# Two stacked dies on a compliant film: margin comments

**Beside "effective stiffness".** Two equal memory dies, each of thickness $h$ and plane-strain modulus $E$, are joined by die-attach film. A pressure $p_0\sin qx$ bends them cylindrically into $w=w_0\sin qx$, with wavelength $\lambda=2\pi/q$. The stiffness per unit width is defined by $p_0=D_{\rm eff}\,q^4w_0$. One die alone has $D=Eh^3/12$. The claim to be filled in is

$$D_{\rm eff}=2D\left[1+\frac{3}{1+\xi}\right],\qquad \xi=\tfrac12EhKq^2 .$$

Here $K$ is the shear compliance of the film: a shear stress $\tau$ produces the slip $s=K\tau$ between the bonded faces.

**Beside "given".** The following readings are made for this exercise and rounded as data are. The uncertainties are independent standard uncertainties, and the wavelengths are taken as exact.

| Quantity | Reading |
|---|---|
| die thickness $h$ | 50 ± 0.5 µm |
| single-die stiffness $D$ | 1.77 ± 0.02 N mm |
| stack stiffness at $\lambda=$ 10 mm | 7.5 ± 0.1 N mm |
| stack stiffness at $\lambda=$ 5 mm | 4.9 ± 0.1 N mm |

Wanted are $E$ and $K$.

**Beside "thin layer".** The premises are linear elasticity, small slopes, dies that bend as Kirchhoff plates, and fields periodic along $x$. Both dies share the deflection $w$. The film stores energy in shear alone, and its thickness is left out of the distance between the die mid-planes, which is therefore $h$.

**Beside "the dies slip".** Let the mid-planes move by $u_1$ (upper) and $u_2$ (lower) along $x$. With $z$ upward from each mid-plane, a point of a die moves by $u_i-zw'$. The bonded faces lie at $z=-h/2$ and $z=+h/2$, so

$$s=u_1-u_2+hw'.$$

A common part of $u_1$ and $u_2$ leaves $s$ unchanged and adds stretching energy, so the minimum has $u_1=-u_2=u_0\cos qx$. Averaged over a period, the energy per area is

$$\bar U=\tfrac12Dq^4w_0^2+\tfrac12Ehq^2u_0^2+\frac{(2u_0+hqw_0)^2}{4K}.$$

**Beside "minimising".** Setting $\partial\bar U/\partial u_0=0$ gives

$$u_0=-\frac{hqw_0}{2(1+\xi)} .$$

Inserted into $\bar U$, the stretching and shear terms combine to $Eh^3q^4w_0^2/[8(1+\xi)]$. Since $Eh^3=12D$,

$$\bar U=\tfrac14q^4w_0^2\left[2D+\frac{6D}{1+\xi}\right].$$

A single plate of stiffness $D_{\rm eff}$ stores $\tfrac14D_{\rm eff}q^4w_0^2$, which proves the claim. For $\xi\to0$ the stack has $8D$, the stiffness of one plate of thickness $2h$. For $\xi\to\infty$ it has $2D$, that of two freely sliding dies.

**Beside "solve for the parameters".** The single die gives $E=12D/h^3$. With $R=D_{\rm eff}/(2D)$, the stack gives

$$\xi=\frac{4-R}{R-1},\qquad K=\frac{2\xi}{Ehq^2}=\frac{\xi h^2}{6Dq^2}.$$

At $\lambda=$ 10 mm, $R=$ 2.12 and $\xi=$ 1.68. Hence $E=$ 170 GPa and $K=$ 1.00 µm/MPa.

**Beside "errors".** Logarithmic differentiation of $\xi(R)$ gives $d\ln\xi=-A\,d\ln R$ with

$$A=\frac{3R}{(R-1)(4-R)} .$$

$D$ enters $K$ twice, through $R$ and through the prefactor:

$$d\ln K=-A\,d\ln D_{\rm eff}+(A-1)\,d\ln D+2\,d\ln h .$$

To first order, independent errors add in quadrature:

$$\left(\frac{\sigma_K}{K}\right)^2=\left(A\frac{\sigma_{D_{\rm eff}}}{D_{\rm eff}}\right)^2+\left((A-1)\frac{\sigma_D}{D}\right)^2+\left(2\frac{\sigma_h}{h}\right)^2,$$

$$\left(\frac{\sigma_E}{E}\right)^2=\left(\frac{\sigma_D}{D}\right)^2+\left(3\frac{\sigma_h}{h}\right)^2 .$$

Here $A=$ 3.02, and the results are

- $E=$ 170 ± 5 GPa, with thickness the larger source of error;
- $K=$ 1.00 ± 0.05 µm/MPa, with the stack stiffness the largest source.

**Beside "choose a wavelength".** The identity

$$A-3=\frac{3(R-2)^2}{(R-1)(4-R)}$$

shows that $A\ge3$ for $1<R<4$. Equality holds at $R=2$, where $\xi=2$ and $D_{\rm eff}=4D$. The corresponding wavelength is $\lambda=\pi\sqrt{EhK}$, here 9.17 mm.

**Beside "check".** Halving the wavelength multiplies $\xi$ by 4. The inferred parameters then predict 4.91 N mm at $\lambda=$ 5 mm. This differs from the reading by less than the reading's uncertainty.

**Beside "why measure one die?"** Without $D$, the two stack readings supply the ratio

$$\frac{D_{\rm eff}(\lambda)}{D_{\rm eff}(\lambda/2)}=\frac{(4+\xi)(1+4\xi)}{4(1+\xi)^2},$$

with $\xi$ taken at $\lambda$. It is unchanged when $\xi$ is replaced by $1/\xi$, so it cannot distinguish 1.68 from 0.595. The second value would require $D=$ 1.30 N mm to match the stack stiffness at 10 mm. The single-die reading lies more than ten of its standard uncertainties above that and selects the first.

The plot below shows $D_{\rm eff}(\lambda)$ for both solutions, one with $D=$ 1.77 N mm and $\xi=$ 1.68 at $\lambda=$ 10 mm, the other with $D=$ 1.30 N mm and $\xi=$ 0.595 there. The curves cross at the two measured wavelengths, so the stack readings cannot tell them apart. They separate towards short and long wavelengths, and only the first levels off at twice the measured single-die stiffness when $\lambda$ is short.

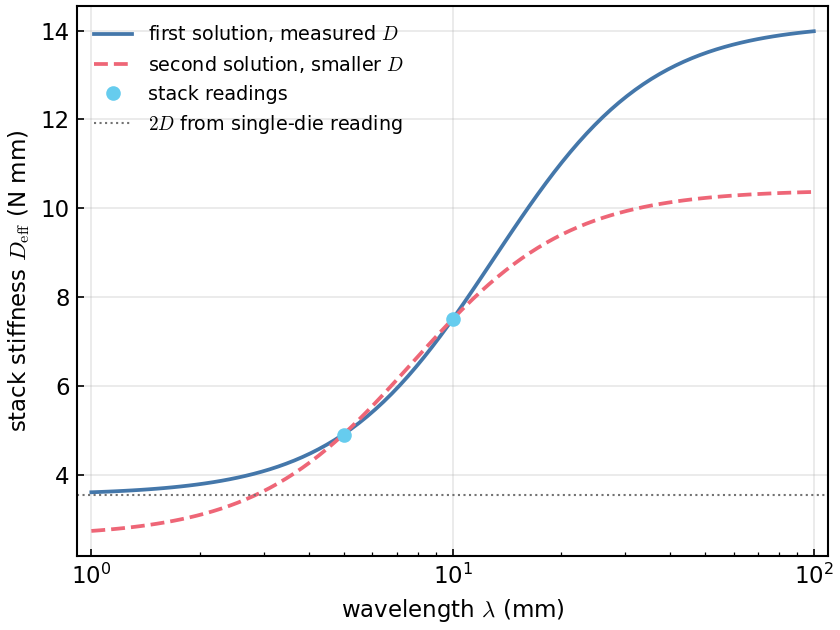

